# Mass shift of the C⁴⁺ 1s2s–1s2p line: a wrong attempt and its repair

## Premises

Two nonrelativistic electrons of mass $m$ are bound to a point nucleus of mass $M$ and charge $Z$; $V$ is the Coulomb energy. In the centre-of-mass frame the nucleus has momentum $-(\mathbf p_1+\mathbf p_2)$. With positions measured from the nucleus,

$$H=\frac{p_1^2+p_2^2}{2\mu}+\frac{\mathbf p_1\cdot\mathbf p_2}{M}+V,\qquad \mu=\frac{mM}{m+M}.$$

Use atomic units and work to first order in $\lambda=m/M$.

- **Normal shift.** Without the cross term, scaling lengths by $m/\mu$ multiplies each infinite-mass energy $E$ by $\mu/m$. The shift is $-\lambda E$.
- **Specific shift.** The cross term adds $\lambda\langle\mathbf p_1\cdot\mathbf p_2\rangle$.

Model the states as symmetrised products of real orbitals $a=1s$ and $b=2s$ or $2p_z$, with overlap $S$. The upper sign denotes the singlet, the lower the triplet:

$$\Psi_\pm=\frac{a(1)b(2)\pm b(1)a(2)}{\sqrt{2(1\pm S^2)}}.$$

Each orbital has definite parity, so its mean momentum vanishes. The exchange term remains:

$$\Delta E_{\rm sp}=\pm\lambda\,\frac{Q}{1\pm S^2},\qquad Q=|\langle b|\mathbf p|a\rangle|^2.\tag{1}$$

The radial functions are hydrogenic, with charges $Z_1$ and $Z_2$:

$$R_{1s}=2Z_1^{3/2}e^{-Z_1r},\quad R_{2s}=\frac{Z_2^{3/2}}{2\sqrt2}(2-Z_2r)e^{-Z_2r/2},\quad R_{2p}=\frac{Z_2^{5/2}}{2\sqrt6}\,r\,e^{-Z_2r/2}.$$

**Wanted:** the isotope shift $\nu(^{13}\mathrm C)-\nu(^{12}\mathrm C)$ of the line $1s2s\,{}^3S$–$1s2p\,{}^3P$. Assume unscreened orbitals, $Z_1=Z_2=Z=$ 6, so that $S=0$. All shifts below belong to this model.

Take the nuclear masses as the atomic masses, 12 and 13.003355 amu, minus $6m$. An energy term $\lambda C$ then gives the isotope shift $-\kappa C$, where

$\kappa=(\lambda_{12}-\lambda_{13})E_{\rm h}/h=$ 23.2 GHz

and $E_{\rm h}$ is the hartree.

## The attempt (wrong)

**Step 1.** For $1s2p$, equation (2) below gives $Q_p=512Z^2/3^8$.

**Step 2 (wrong).** "The $1s2s$ state has an exchange term too, so it must shift as well. Both orbitals are spherical, so use the radial momentum $p_r=-i(\partial_r+1/r)$ for $\mathbf p$":

$$\langle 2s|p_r|1s\rangle=-i\int_0^\infty R_{2s}\left(R_{1s}'+\frac{R_{1s}}{r}\right)r^2\,dr=-\frac{4\sqrt2\,i}{27}Z,\qquad Q_s^{\rm wrong}=\frac{32Z^2}{729}.$$

**Step 3.** Both levels are triplets, so the line energy changes by $-\lambda(Q_p-Q_s^{\rm wrong})$.

**Wrong answer:** a specific isotope shift $\kappa(Q_p-Q_s^{\rm wrong})=$ 28.5 GHz.

## The symptom

Invert one electron, $\mathbf r_1\to-\mathbf r_1$. A $1s2s$ product state depends on the radii $r_1,r_2$ alone and is unchanged. The operator $\mathbf p_1\cdot\mathbf p_2$ changes sign. Hence

$$\langle\mathbf p_1\cdot\mathbf p_2\rangle_{1s2s}=-\langle\mathbf p_1\cdot\mathbf p_2\rangle_{1s2s}=0.$$

The attempt gives this level a specific isotope shift of 36.7 GHz, which the symmetry forbids.

For $1s2p$ the same inversion swaps $\Psi_+$ and $\Psi_-$. There it requires opposite singlet and triplet shifts and allows them to be nonzero.

## The faulty line

Step 2 replaces a vector by a scalar. The gradient of a spherical orbital is $\hat{\mathbf r}\,\partial_r a$: it points radially, and its direction must be averaged too. On a function of the two radii,

$$\mathbf p_1\cdot\mathbf p_2\,\Psi=-\cos\theta_{12}\,\frac{\partial^2\Psi}{\partial r_1\,\partial r_2},$$

with $\theta_{12}$ the angle between the position vectors. The attempt has lost $\cos\theta_{12}$, whose angular mean is zero.

## The mended derivation

Since $\nabla a=-Z_1\hat{\mathbf r}\,a$,

$$\langle b|\mathbf p|a\rangle=iZ_1\langle b|\hat{\mathbf r}|a\rangle.$$

**For $b=2s$:** the angular factor is $\int\hat{\mathbf r}\,d\Omega=0$. Thus $Q_s=0$ for any $Z_1,Z_2$, whatever the overlap. A $1s2s$ product state has no first-order specific shift; it keeps its normal shift.

**For $b=2p_z$:** parity gives $S=0$, and the $x$ and $y$ components vanish on azimuthal integration. The $z$ component has the factors

$$\int Y_{10}\cos\theta\,Y_{00}\,d\Omega=\frac1{\sqrt3},\qquad\int_0^\infty R_{2p}R_{1s}\,r^2dr=\frac{16\sqrt6\,Z_1^{3/2}Z_2^{5/2}}{(2Z_1+Z_2)^4}.$$

Multiply these by $Z_1$, square, and insert in (1). This is the Hughes–Eckart result:

$$\Delta E_{\rm sp}(1s2p)=\pm\frac mM\,Q_p\ \text{hartree},\qquad Q_p=\frac{512\,Z_1^5Z_2^5}{(2Z_1+Z_2)^8}.\tag{2}$$

The singlet rises and the triplet falls. The specific isotope shift of the triplet line is $\kappa Q_p$.

**Normal shift of the line.** For $Z_1=Z_2=Z$ the one-electron energies of $2s$ and $2p$ are equal. The line energy is then the difference of the triplet repulsions, each a Coulomb integral minus an exchange integral of $1/r_{12}$:

$$E_{\rm line}=\left(\frac{59}{243}-\frac{112}{3^8}\right)Z-\left(\frac{17}{81}-\frac{16}{729}\right)Z=\frac{248}{3^8}Z.$$

The normal isotope shift is $\kappa E_{\rm line}$.

## Size of the error

| Isotope shift, ¹³C minus ¹²C | Wrong (GHz) | Mended (GHz) |
|---|---|---|
| Specific, $1s2p\,{}^3P$ | 65.2 | 65.2 |
| Specific, $1s2s\,{}^3S$ | 36.7 | 0 |
| Specific, line | 28.5 | 65.2 |
| Normal, line | 5.3 | 5.3 |
| Total, line | 33.8 | 70.5 |

The attempt falls short by 36.7 GHz, or 52 % of the total. It removes the fraction $Q_s^{\rm wrong}/Q_p=9/16$ of the specific shift, independently of $Z$ and of the masses. For the singlets every specific entry changes sign.

With an assumed screened outer charge $Z_2=$ 5 and $Z_1=Z$, equation (2) gives a specific shift of 41.4 GHz for the triplet line. The $1s2s$ contribution is again zero.

The specific isotope shift of the triplet line, $\kappa Q_p$ from equation (2), is plotted against the outer charge $Z_2$, with $Z_1=$ 6 and $\kappa=$ 23.2 GHz held fixed. Screening lowers it from 65.2 GHz at $Z_2=Z$ to 41.4 GHz at $Z_2=$ 5, while the $1s2s$ contribution stays zero for every $Z_2$. The horizontal line at 28.5 GHz marks the wrong answer for unscreened orbitals, to be compared with the right end of the curve.

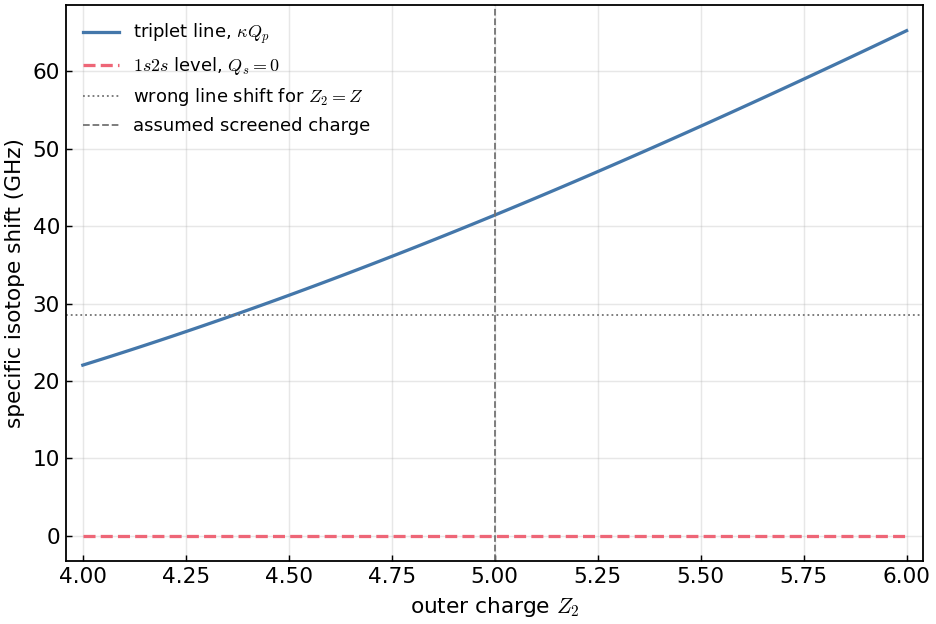

